# AlF₃ vapour across a heater–showerhead gap: the equal-temperature premise

## 1. Result under examination

Hot face (heater) at $z=0$, cold face (showerhead) at $z=L$. Both carry the same fluoride film. Flux $J$ counts molecules per area and time, positive from hot to cold. With one temperature taken for the whole gap

$$J_{\rm iso}=\frac{n_h-n_c}{R},\qquad R=\frac{L}{D}+\frac{8w}{\bar v},\qquad w=\frac1\alpha-\frac12 .$$

- $n_h,n_c$: saturation number densities at the temperatures of the two faces.
- $D$: diffusion coefficient of the vapour in the carrier gas.
- $\bar v=\sqrt{8k_BT/(\pi m)}$: mean speed of a vapour molecule of mass $m$.
- $\alpha$: sticking probability, equal at both faces.

Premises kept throughout: plane parallel faces, steady state, stagnant carrier at uniform pressure $p$, vapour mole fraction $x\ll1$, no gas reactions, one vapour species.

The premise examined: **one temperature serves for the whole gap.**

## 2. Derivation, with the premise marked

**Face balance.** Near a face the velocity distribution is taken as a Maxwellian plus a part odd in $v_z$. The odd part carries the net flux. Half of that flux comes from $v_z>0$ and half from $v_z<0$, so the one-way fluxes are

$$J^{\pm}=\frac{n\bar v}{4}\pm\frac J2 .$$

A face emits $\alpha n_{\rm sat}\bar v/4$. This follows from balance with saturated vapour, and the same emission is assumed out of balance. Let $n_1,n_2$ be the gas densities at the hot and cold face. Net flux equals emission minus captured flux at the hot face, and captured flux minus emission at the cold face:

$$J=\alpha\left(\frac{n_h\bar v_h}{4}-\frac{n_1\bar v_h}{4}+\frac J2\right),\qquad
J=\alpha\left(\frac{n_2\bar v_c}{4}+\frac J2-\frac{n_c\bar v_c}{4}\right).$$

Hence

$$n_h-n_1=\frac{4wJ}{\bar v_h},\qquad n_2-n_c=\frac{4wJ}{\bar v_c}. \tag{1}$$

**Gap.** At one temperature, $J=-D\,dn/dz$ with constant $D$, so $n_1-n_2=JL/D$. Adding this to (1) with $\bar v_h=\bar v_c=\bar v$ gives $J_{\rm iso}$.

The premise has entered three times:

1. $\bar v_h=\bar v_c$ in the face resistances.
2. $D$ constant across the gap.
3. The flux driven by the gradient of $n$ alone.

The third entry turns out to carry the first correction.

## 3. Transport law with a temperature gradient

For dilute vapour in a carrier of density $n_g=p/(k_BT)$,

$$J=-n_gD\left(\frac{dx}{dz}+a\,x\,\frac{d\ln T}{dz}\right),\qquad x=\frac{n}{n_g}.$$

Here $a$ is the thermal diffusion factor, taken as constant. Sign convention: $a>0$ drives vapour towards the cold face.

Since $n_g\propto1/T$,

$$n_g\frac{dx}{dz}=\frac{dn}{dz}+n\frac{d\ln T}{dz}.$$

With $\beta=1+a$ the law becomes

$$J=-D\left(\frac{dn}{dz}+\beta n\frac{d\ln T}{dz}\right). \tag{2}$$

The second term is what the premise removed. It remains for $a=0$: at uniform pressure, a uniform mole fraction has a density gradient but no flux.

## 4. Integration across the gap

Refer temperatures to the midpoint:

$$T_m=\frac{T_h+T_c}{2},\quad \delta=\frac{T_h-T_c}{T_h+T_c},\quad \theta=\frac{T}{T_m},\quad \theta_h=1+\delta,\quad \theta_c=1-\delta .$$

Take $D=D_m\theta^s$ at fixed pressure, and $\bar v=\bar v_m\theta^{1/2}$. Subscript $m$ means "at $T_m$".

Equation (2) has the integrating factor $\theta^\beta$:

$$\frac{d}{dz}\left(n\theta^\beta\right)=-\frac{J}{D_m}\,\theta^{\beta-s}.$$

Integrate from face to face, with $\zeta=z/L$:

$$n_1\theta_h^\beta-n_2\theta_c^\beta=\frac{JL}{D_m}\,I,\qquad I=\int_0^1\theta^{\beta-s}\,d\zeta .$$

Let the gas at each face have the temperature of that face. Insert $n_1,n_2$ from (1):

$$J=\frac{n_h\theta_h^\beta-n_c\theta_c^\beta}{\dfrac{L}{D_m}I+\dfrac{8w}{\bar v_m}K},\qquad
K=\frac{\theta_h^{\beta-1/2}+\theta_c^{\beta-1/2}}{2}. \tag{3}$$

Range of (3): the gap is many free paths long, so that (2) applies between the faces. For $\delta=0$ it returns $J_{\rm iso}$.

## 5. First correction

**Denominator.** Take a linear profile, $\theta=1+\delta(1-2\zeta)$. With $q=\beta-s$ and $q\neq-1$,

$$I=\frac{(1+\delta)^{q+1}-(1-\delta)^{q+1}}{2\delta(q+1)}=1+\frac{q(q-1)}{6}\delta^2+\dots$$

$$K=1+\frac{(\beta-\frac12)(\beta-\frac32)}{2}\delta^2+\dots$$

Both are even in $\delta$, so neither has a first-order term. Entries 1 and 2 of the premise therefore cancel at first order once $D$ and $\bar v$ are taken at $T_m$.

A conductivity that varies smoothly with $T$ leaves this intact. It varies by order $\delta$ across the gap, and the temperature slope is itself of order $\delta$. The profile thus leaves the straight line at order $\delta^2$, and so does $I$.

**Numerator.** At fixed $n_h$ and $n_c$,

$$n_h\theta_h^\beta-n_c\theta_c^\beta=(n_h-n_c)+\beta\delta(n_h+n_c)+\dots$$

**Result.** With $J_{\rm iso}$ evaluated at $T_m$,

$$\boxed{\;\frac{J}{J_{\rm iso}}=1+\beta\,\delta\,S+O(\delta^2),\qquad S=\frac{n_h+n_c}{n_h-n_c}\;} \tag{4}$$

The first correction contains neither $\alpha$, nor $L$, nor $s$. For $\beta>0$ and $n_h>n_c$ it raises the flux.

**Second order.** Let $\varphi=(L/D_m)/R_m$ be the diffusive share of the resistance at $T_m$. At fixed densities and for the linear profile, the next term in (4) is

$$\delta^2\left[\frac{\beta(\beta-1)}{2}-\varphi\,\frac{q(q-1)}{6}-(1-\varphi)\frac{(\beta-\frac12)(\beta-\frac32)}{2}\right].$$

**Reading for $a=0$.** Then $\beta=1$, and $n_h\theta_h=p_h/(k_BT_m)$ with $p_h$ the saturation pressure at the hot face; likewise for the cold face. The numerator of (3) becomes $(p_h-p_c)/(k_BT_m)$. Using pressures, both divided by the same $k_BT_m$, absorbs the whole first correction when thermal diffusion is absent.

## 6. Small temperature difference: a finite remainder

As $T_c\to T_h$, $\delta\to0$ but $S\to\infty$, because the driving difference $n_h-n_c$ vanishes too. Take a saturation pressure $\propto e^{-H/k_BT}$ with constant sublimation energy $H$ per molecule, and set $\eta=H/(k_BT_m)$. The density obeys

$$n_{\rm sat}\propto\frac{e^{-H/k_BT}}{T},\qquad \frac{d\ln n_{\rm sat}}{d\ln T}=\eta-1 .$$

So $n_h-n_c\to2\delta(\eta-1)n$ and $n_h+n_c\to2n$. For $\eta>1$,

$$\delta S\to\frac{1}{\eta-1},\qquad \frac{J}{J_{\rm iso}}\to1+\frac{\beta}{\eta-1}. \tag{5}$$

Near-equality of the temperatures does not by itself remove the relative correction. A large $\eta$ makes it small: the density difference from saturation then outweighs the one from gas expansion.

## 7. Which temperature goes into the isothermal formula?

Suppose $D$ and $\bar v$ are taken at $T_r=T_m(1+r\delta)$, with $r=1$ for the hot face and $r=-1$ for the cold face. The resistance changes by the factor

$$\frac{R_r}{R_m}=\varphi(1+r\delta)^{-s}+(1-\varphi)(1+r\delta)^{-1/2}
=1-r\delta\left[s\varphi+\frac{1-\varphi}{2}\right]+\dots$$

Multiplying (4) by this factor gives

$$\frac{J}{J_{{\rm iso},r}}=1+\delta\left\{\beta S-r\left[s\varphi+\frac{1-\varphi}{2}\right]\right\}+\dots \tag{6}$$

At the hot face the two terms have opposite signs. For $n_c\ll n_h$, so that $S=1$, they cancel when

$$\varphi^*=\frac{\beta-\frac12}{s-\frac12},\qquad
L^*=D_m\,\frac{8w}{\bar v_m}\,\frac{\beta-\frac12}{s-\beta}\qquad\left(\tfrac12<\beta<s\right).$$

This cancellation belongs to one gap length, not to the hot face as such.

## 8. Size in the idle chamber

**Conditions.** Heater at 480 °C, showerhead at 200 °C, gap 10 mm, carrier pressure 2 torr, vapour as AlF₃ monomers of mass 83.98 amu.

**Assumed parameters of the model:**

| Quantity | Assumed value |
|---|---|
| $D$ at the heater temperature and the stated pressure | 200 cm²/s |
| exponent $s$ | 1.75 |
| thermal diffusion factor $a$ | 0.3 |
| sticking probability $\alpha$ | 0.1 |
| saturation pressure at the heater temperature | 2 × 10⁻⁶ Pa |
| sublimation energy $H$ | 3 eV |

All fluxes and corrections below are the model's.

**Steps.**

1. $T_h=$ 753.15 K, $T_c=$ 473.15 K, $T_m=$ 613.15 K, so $\delta=$ 0.228.
2. At $T_m$: $D_m=$ 140 cm²/s and $\bar v_m=$ 393 m/s.
3. Resistances: $L/D_m=$ 0.717 s/m and $8w/\bar v_m=$ 0.193 s/m, so $\varphi=$ 0.788.
4. Hot-face density: $n_h=$ 1.92 × 10⁸ cm⁻³. The ratio $n_c/n_h=$ 2.1 × 10⁻¹² makes $S$ equal to 1 within the printed figures.
5. Isothermal flux at $T_m$: $J_{\rm iso}=$ 2.11 × 10¹⁰ cm⁻² s⁻¹.
6. First correction: $\beta\delta S=$ 0.297, or 29.7 %.
7. Corrected flux: 2.74 × 10¹⁰ cm⁻² s⁻¹. Equation (3) gives 2.75 × 10¹⁰ cm⁻² s⁻¹.

The first-order flux differs from (3) by less than one per cent. Of the 29.7 %, the density term with $a=0$ supplies 22.8 % and thermal diffusion 6.85 %.

Over 10 h of idle at constant film supply, the mass transferred per area is 1.06 mg/m² by the isothermal formula at $T_m$ and 1.38 mg/m² by (3).

**Premises checked in the model.** The hot-face mole fraction is at most $p_h/p=$ 7.5 × 10⁻⁹. The transport length $3D_m/\bar v_m$ is 0.106 mm, less than a fiftieth of the gap. With an assumed conductivity exponent of 0.7 in place of the linear profile, $I$ changes by 0.56 %.

**Reference temperature.** Values of $J/J_{{\rm iso},r}-1$:

| $D,\bar v$ taken at | First order, (6) | From (3) |
|---|---|---|
| hot face | −4.21 % | −3.52 % |
| midpoint | 29.7 % | 30.2 % |
| cold face | 63.6 % | 92.8 % |

The isothermal formula is too high with hot-face coefficients and too low with the other two choices. To first order the hot-face error is the smallest of the three: the two terms in the braces of (6) have opposite signs there, and the second is less than twice the first. They cancel at $\varphi^*=$ 0.640, reached at $L^*=$ 4.80 mm.

**Warmer showerhead.** Other parameters unchanged, coefficients at the respective $T_m$:

| Showerhead | $\delta$ | $S$ | $\beta\delta S$ | Correction from (3) |
|---|---|---|---|---|
| 200 °C | 0.228 | 1 | 29.7 % | 30.2 % |
| 400 °C | 0.0561 | 1.01 | 7.36 % | 7.40 % |
| 450 °C | 0.0203 | 1.36 | 3.60 % | 3.60 % |

In the last row $S$ has risen clearly above 1. The limit (5), taken at the heater temperature, is 2.87 %.

The correction from (3) falls as the showerhead warms, but it levels off at the limit (5), whereas $\beta\delta$ alone, with $S=1$, goes to zero. Both are plotted against the showerhead temperature, with the heater held at 480 °C, the gap at 10 mm and the carrier pressure at 2 torr. The other model parameters are unchanged, and $J_{\rm iso}$ takes its coefficients at the respective $T_m$.

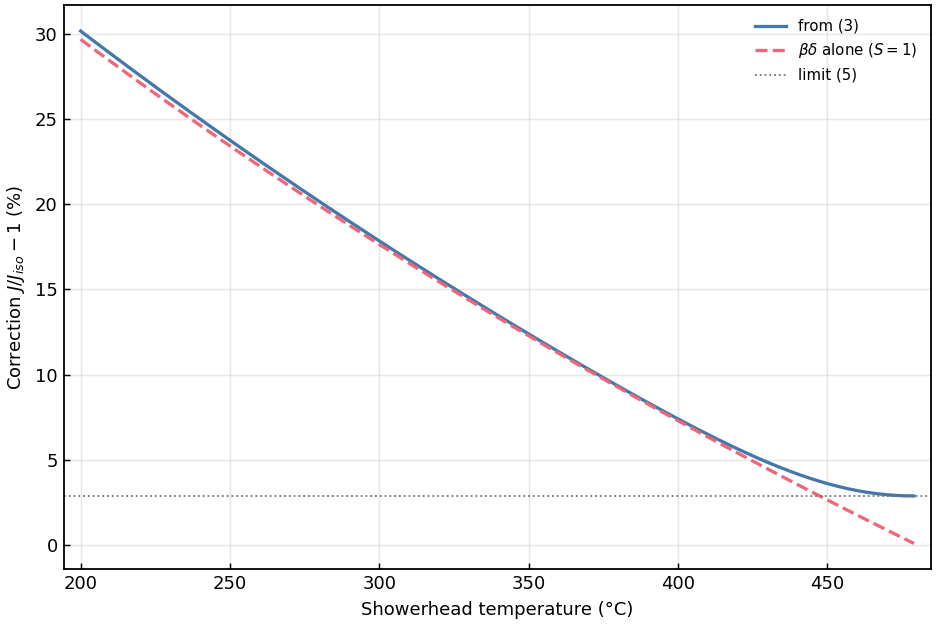

## 9. The free-molecular end

$J_{\rm iso}$ joins the diffusive and free-molecular limits. With unequal temperatures the correction differs between the two ends.

Without collisions, let $J^+$ leave the hot face and $J^-$ the cold face. Each is emission plus reflection:

$$J^+=\alpha\frac{n_h\bar v_h}{4}+(1-\alpha)J^-,\qquad
J^-=\alpha\frac{n_c\bar v_c}{4}+(1-\alpha)J^+ .$$

Subtract and solve for $J=J^+-J^-$:

$$J=\frac{\bar v_m}{4}\,\frac{n_h\theta_h^{1/2}-n_c\theta_c^{1/2}}{2/\alpha-1}.$$

For $\delta=0$ this is $J_{\rm iso}$ with $L/D\to0$. To first order in $\delta$,

$$\frac{J}{J_{\rm iso}}=1+\frac12\,\delta S .$$

The weight $\beta=1+a$ of the collisional gap is replaced by $\frac12$. At the face temperatures of section 8 the first-order collisionless correction would be 11.4 %, against 29.7 % to first order in the collisional gap. Setting $L/D\to0$ in (3) does not produce this limit unless $a=-\frac12$, since (3) rests on (2) and hence on collisions between the faces.

## 10. Summary

- The equal-temperature premise enters through $\bar v$, through $D$, and through the driving force.
- In a collisional gap with $D$ and $\bar v$ at the midpoint temperature, the first two entries cancel at first order, and the driving force leaves the factor $1+(1+a)\delta S$.
- In a collisionless gap the unequal mean speeds at the two faces give the factor $1+\frac12\delta S$.
- In the model chamber the collisional correction raises the midpoint flux by 29.7 % to first order, and by 30.2 % according to (3).